\section*{Appendix: Step statistics above a detection threshold}

Charges trapped during stress shift the threshold voltage of a small transistor in steps. A measurement with a finite detection limit records the larger steps and misses the rest. The problems below derive what the recorded steps say about all of them. The following premises and conventions hold throughout.
\begin{itemize}
\item The number $n$ of steps in one transistor during the stress window is a Poisson variable with mean $N$. Thus $N$ is a mean per transistor, while $n$ is the integer realised in a particular one.
\item A step height $x>0$ is the magnitude of the threshold-voltage shift caused by one charge. Heights are independent of each other and of $n$, with the exponential density
\begin{equation}
f(x)=\frac{1}{h}\,e^{-x/h},\qquad x>0,
\label{eq:density}
\end{equation}
whose mean is $h$.
\item Every step is resolved individually. Its height is recorded without error if $x\ge d$, and the step is missed if $x<d$. The detection limit $d>0$ is known.
\item No charge is emitted within the window, so each charge counts once and the steps add up to the total shift.
\item Different transistors are independent and share the same $N$ and $h$.
\end{itemize}
The abbreviation $u=d/h$ is used for the reduced detection limit.

\subsection*{Problem 1: One step against the limit}

(a) Find the probability $p$ that a step is visible. (b) Find the density, mean and variance of the height of a visible step.

\paragraph{Solution.}
(a) Integration of Eq.~\eqref{eq:density} above the limit gives
\begin{equation}
p=\int_d^\infty \frac{1}{h}\,e^{-x/h}\,dx=e^{-d/h}=e^{-u}.
\label{eq:p}
\end{equation}

(b) The density of a visible height is $f(x)$ divided by the probability of being visible:
\begin{equation}
f(x\,|\,x\ge d)=\frac{f(x)}{p}=\frac{1}{h}\,e^{-(x-d)/h},\qquad x\ge d.
\label{eq:visdensity}
\end{equation}
The excess $y=x-d$ therefore has the same exponential density as an unselected step. Its mean is $h$ and its variance is $h^2$. Adding the constant $d$ moves the mean and leaves the variance unchanged, so the mean visible height $a$ and its variance are
\begin{equation}
a=d+h,\qquad \operatorname{Var}(x\,|\,x\ge d)=h^2.
\label{eq:a}
\end{equation}
The limit thus raises the average recorded height by $d$.

\subsection*{Problem 2: The number of visible steps}

Let a transistor have $k$ visible and $m$ hidden steps, with $n=k+m$. (a) Find the joint distribution of $k$ and $m$. (b) What does the count $k$ say about the hidden steps of the same transistor if $N$ and $h$ are known?

\paragraph{Solution.}
(a) Given $n$, each step is visible with probability $p$ independently of the others, so $k$ is binomial. Multiplying by the Poisson probability of $n=k+m$ gives
\begin{equation}
P(k,m)=e^{-N}\frac{N^{k+m}}{(k+m)!}\;\frac{(k+m)!}{k!\,m!}\;p^k(1-p)^m .
\end{equation}
The factorials of $k+m$ cancel. With $e^{-N}=e^{-Np}\,e^{-N(1-p)}$ the expression separates:
\begin{equation}
P(k,m)=\left[e^{-Np}\frac{(Np)^k}{k!}\right]
\left[e^{-N(1-p)}\frac{\{N(1-p)\}^m}{m!}\right].
\label{eq:joint}
\end{equation}
The visible number is a Poisson variable with mean
\begin{equation}
\lambda=Np=N e^{-d/h},
\label{eq:lambda}
\end{equation}
and the hidden number is a Poisson variable with mean $N-\lambda$.

(b) The product form of Eq.~\eqref{eq:joint} means that $k$ and $m$ are independent. Whatever the value of $k$, the hidden number keeps the mean $N-\lambda$, and the expected total in a transistor with $k$ visible steps is
\begin{equation}
E[n\,|\,k]=k+N\left(1-e^{-d/h}\right).
\end{equation}
The visible steps can therefore determine the mean $N$, but they do not fix the integer $n$ of an individual transistor.

\subsection*{Problem 3: From visible means to hidden parameters}

Suppose that $\lambda$ and $a$ are known. (a) Express $h$ and $N$ by these two quantities and $d$. (b) The same records are read again with a higher limit $d'>d$, and all steps below $d'$ are discarded. How do $\lambda$ and $a$ change, and what happens to the inferred $h$ and $N$?

\paragraph{Solution.}
(a) Equation~\eqref{eq:a} gives $h$ directly. Inserting it in Eq.~\eqref{eq:lambda} and solving for $N$ gives
\begin{equation}
h=a-d,\qquad N=\lambda\exp\!\left(\frac{d}{a-d}\right).
\label{eq:inversion}
\end{equation}

(b) Equations~\eqref{eq:a} and \eqref{eq:lambda} hold for either limit, so
\begin{equation}
a'=a+(d'-d),\qquad \lambda'=\lambda\,e^{-(d'-d)/h}.
\label{eq:raised}
\end{equation}
The average rises by the change of the limit, and the count falls exponentially. In Eq.~\eqref{eq:inversion} both changes cancel: $a'-d'=h$ and $\lambda' e^{d'/h}=N$. The premises therefore demand that the inferred parameters stay the same, apart from sampling errors, when the limit is raised.

\subsection*{Problem 4: A finite record}

In $M$ transistors a total of $K\ge1$ visible steps is recorded, with the average height $\bar x>d$ taken over all $K$ steps. Find the maximum-likelihood estimates of $h$ and $N$.

\paragraph{Solution.}
By Problems 1 and 2, a transistor with visible heights $x_1,\dots,x_k$, listed in order of occurrence, contributes the factor
\begin{equation}
e^{-\lambda}\frac{\lambda^k}{k!}\prod_{i=1}^{k}\frac{1}{h}\,e^{-(x_i-d)/h}
\end{equation}
to the likelihood. The product over all $M$ transistors has the logarithm
\begin{equation}
\ell=K\ln\lambda-M\lambda-K\ln h-\frac{K(\bar x-d)}{h}+\text{const},
\label{eq:loglik}
\end{equation}
where the constant contains neither $\lambda$ nor $h$. The first two terms depend on $\lambda$ and the next two on $h$, so the two maxima can be sought separately. The derivatives are
\begin{equation}
\frac{\partial\ell}{\partial\lambda}=\frac{K-M\lambda}{\lambda},\qquad
\frac{\partial\ell}{\partial h}=\frac{K(\bar x-d-h)}{h^2}.
\label{eq:score}
\end{equation}
Each is positive below its zero and negative above it, so each zero is the maximum. The pairs $(\lambda,h)$ and $(N,h)$ correspond one to one through Eq.~\eqref{eq:lambda}, and the estimates are
\begin{equation}
\hat h=\bar x-d,\qquad
\hat N=\frac{K}{M}\exp\!\left(\frac{d}{\bar x-d}\right).
\label{eq:estimates}
\end{equation}
This is Eq.~\eqref{eq:inversion} with the means replaced by the recorded averages. The count, the summed height and the known limit suffice; the individual heights are not needed.

\subsection*{Problem 5: The price of the limit}

Find the standard errors of $\hat h$ and $\ln\hat N$ for large $M$. How does the second depend on the detection limit at fixed $M$, $N$ and $h$?

\paragraph{Solution.}
For $M\to\infty$ the covariance matrix of maximum-likelihood estimates approaches the inverse of the expected information, which is the matrix of the expected negative second derivatives of $\ell$. With $E[K]=M\lambda$ and $E[K(\bar x-d)]=M\lambda h$, Eq.~\eqref{eq:score} yields
\begin{equation}
-E\!\left[\frac{\partial^2\ell}{\partial\lambda^2}\right]=\frac{M}{\lambda},\qquad
-E\!\left[\frac{\partial^2\ell}{\partial h^2}\right]=\frac{M\lambda}{h^2},\qquad
\frac{\partial^2\ell}{\partial\lambda\,\partial h}=0.
\end{equation}
Hence the large-sample variances are $\lambda/M$ for $\hat\lambda=K/M$ and $h^2/(M\lambda)$ for $\hat h$, without covariance. Since $\ln N=\ln\lambda+d/h$, small deviations obey
\begin{equation}
\delta\ln N=\frac{\delta\lambda}{\lambda}-\frac{d}{h}\,\frac{\delta h}{h}.
\end{equation}
The variances of the two terms add, which gives
\begin{equation}
\sigma_{\hat h}^2=\frac{h^2}{M\lambda},\qquad
\sigma_{\ln\hat N}^2=\frac{1+u^2}{M\lambda}=\frac{(1+u^2)\,e^{u}}{MN}.
\label{eq:errors}
\end{equation}
The term $1$ in $1+u^2$ stems from counting, and the term $u^2$ from the uncertain extrapolation below the limit. The numerator has the derivative
\begin{equation}
\frac{d}{du}\left[(1+u^2)e^u\right]=(1+u)^2e^u>0,
\end{equation}
so the error of $\ln\hat N$ grows with the limit throughout. For a given record, $M\lambda$ is estimated by $K$.

\subsection*{Problem 6: The shift carried by hidden steps}

(a) Find the mean and variance of the total shift of a transistor. (b) Find the same quantities for the sum of its hidden steps. (c) Someone ignores the limit and treats the visible steps as a complete set, with Poisson mean $\lambda$ and exponential heights of mean $a$. By which factors are the mean and the variance of the total shift misjudged?

\paragraph{Solution.}
(a) Consider a sum of $r$ independent heights with mean $\mu$ and variance $s^2$, where $r$ is a Poisson variable with mean $\Lambda$, independent of the heights. Given $r$, the sum has mean $r\mu$ and variance $rs^2$. The law of total variance then gives the mean $\Lambda\mu$ and the variance
\begin{equation}
\Lambda s^2+\mu^2\Lambda=\Lambda\,E[x^2].
\label{eq:compound}
\end{equation}
For all steps, $\Lambda=N$, $\mu=h$ and $E[x^2]=2h^2$. The total shift has mean $Nh$ and variance $2Nh^2$.

(b) The hidden steps have $\Lambda=N(1-p)$ and the density $f(x)/(1-p)$ for $0<x<d$. The factor $1-p$ cancels, and the mean $S_1$ and variance $S_2$ of their sum are
\begin{align}
S_1&=N\int_0^d x f(x)\,dx=N\left[h-(d+h)e^{-d/h}\right],\label{eq:S1}\\
S_2&=N\int_0^d x^2 f(x)\,dx=N\left[2h^2-(d^2+2dh+2h^2)e^{-d/h}\right].\label{eq:S2}
\end{align}
By the independence found in Problem 2, these values hold for any number of visible steps, including none.

(c) The uncorrected reading gives the mean $\lambda a$ and the variance $2\lambda a^2$. Their ratios to the values in (a) are
\begin{equation}
\frac{\lambda a}{Nh}=(1+u)e^{-u},\qquad
\frac{2\lambda a^2}{2Nh^2}=(1+u)^2e^{-u}.
\label{eq:naive}
\end{equation}
Both equal 1 at $u=0$. The first has the derivative $-ue^{-u}$ and lies below 1 for every $u>0$. The second has the derivative $(1-u^2)e^{-u}$ and lies above 1 for $0<u\le1$. In that range the uncorrected reading underestimates the mean ageing and overestimates its variance between transistors.

The two ratios of Eq.~\eqref{eq:naive} are plotted against the reduced detection limit $u$, on which alone they depend. The ratio of the means falls steadily, whereas that of the variances rises to a maximum of 1.47 at $u=1$ and returns to 1 at $u=$ 2.51. Beyond this crossing the uncorrected reading underestimates both the mean and the variance.

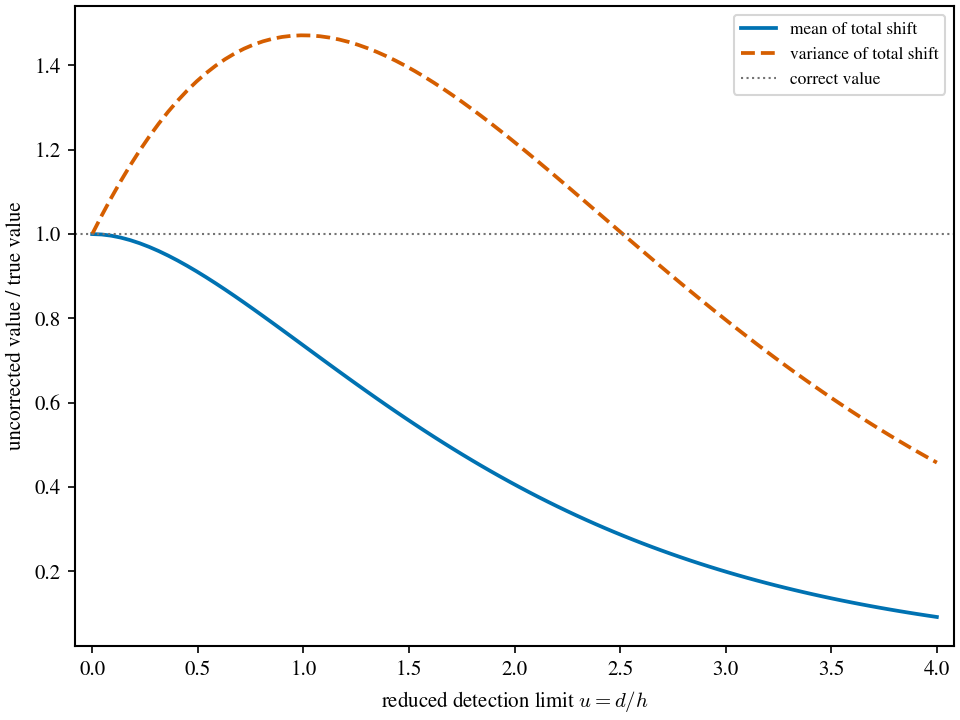

\subsection*{Problem 7: A nanosheet transistor with a mean step of 10 mV}

A model set of 200 nominally identical nanosheet transistors is stressed under equal conditions. The readings are invented for this exercise: with a detection limit of 3 mV, 592 steps are visible in the whole set, and their heights sum to 7696 mV. (a) Find the mean step, the mean total number of steps per transistor and their standard errors. (b) Compare the corrected and uncorrected statistics of the total shift. (c) What is to be expected of a transistor without any visible step? (d) Predict the record for a limit raised to 8 mV, and the resulting error of $\ln\hat N$.

\paragraph{Solution.}
(a) The recorded averages are
\begin{equation}
\bar x=\frac{7696\ \text{mV}}{592}=13.0\ \text{mV},\qquad
\frac{K}{M}=\frac{592}{200}=2.96.
\end{equation}
Equation~\eqref{eq:estimates} gives
\begin{equation}
\hat h=10.0\ \text{mV},\qquad
\hat N=2.96\times e^{0.300}=4.00.
\end{equation}
With $K$ in place of $M\lambda$, Eq.~\eqref{eq:errors} gives a standard error of 0.41 mV for the mean step. The standard error of $\ln\hat N$ is 0.043, which corresponds to 0.17 steps in $\hat N$ to first order. The visible fraction of the steps is $e^{-u}=$ 0.741.

As a check, the estimates are inserted in the forward relations. The expected visible number $M\hat N e^{-d/\hat h}$ is 592, and multiplication by $d+\hat h$ returns the recorded sum of heights.

(b) The results of Problem 6 give the following values per transistor.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Uncorrected & Corrected\\
\hline
Mean number of steps & 2.96 & 4.00\\
Mean step height (mV) & 13.0 & 10.0\\
Mean total shift (mV) & 38.5 & 40.0\\
Standard deviation of total shift (mV) & 31.6 & 28.3\\
\hline
\end{tabular}
\end{center}

The limit hides a fraction 0.259 of the steps but a fraction 0.037 of the mean shift, because the missed steps are the small ones. The uncorrected standard deviation is too large by the factor 1.12, the square root of the second ratio in Eq.~\eqref{eq:naive}.

(c) The probability of no visible step is $e^{-\lambda}=$ 0.0518, whereas the probability of no step at all is $e^{-N}=$ 0.0184. In the set of 200 transistors, 10.4 are expected to look unaged and 3.7 to have trapped no charge. A transistor that looks unaged has on average 1.04 hidden steps. By Eqs.~\eqref{eq:S1} and \eqref{eq:S2}, their summed shift has a mean of 1.48 mV and a standard deviation of 1.7 mV.

(d) With the estimates from (a), Eq.~\eqref{eq:raised} predicts 359 visible steps in the set and an average height of 18.0 mV. The standard error of $\ln\hat N$ becomes 0.068, larger than the 0.043 found at the lower limit. Rereading the record in this way tests the premise of exponential heights: the average must rise by 5.0 mV, within its sampling error, while the inferred mean step and mean total number remain in place.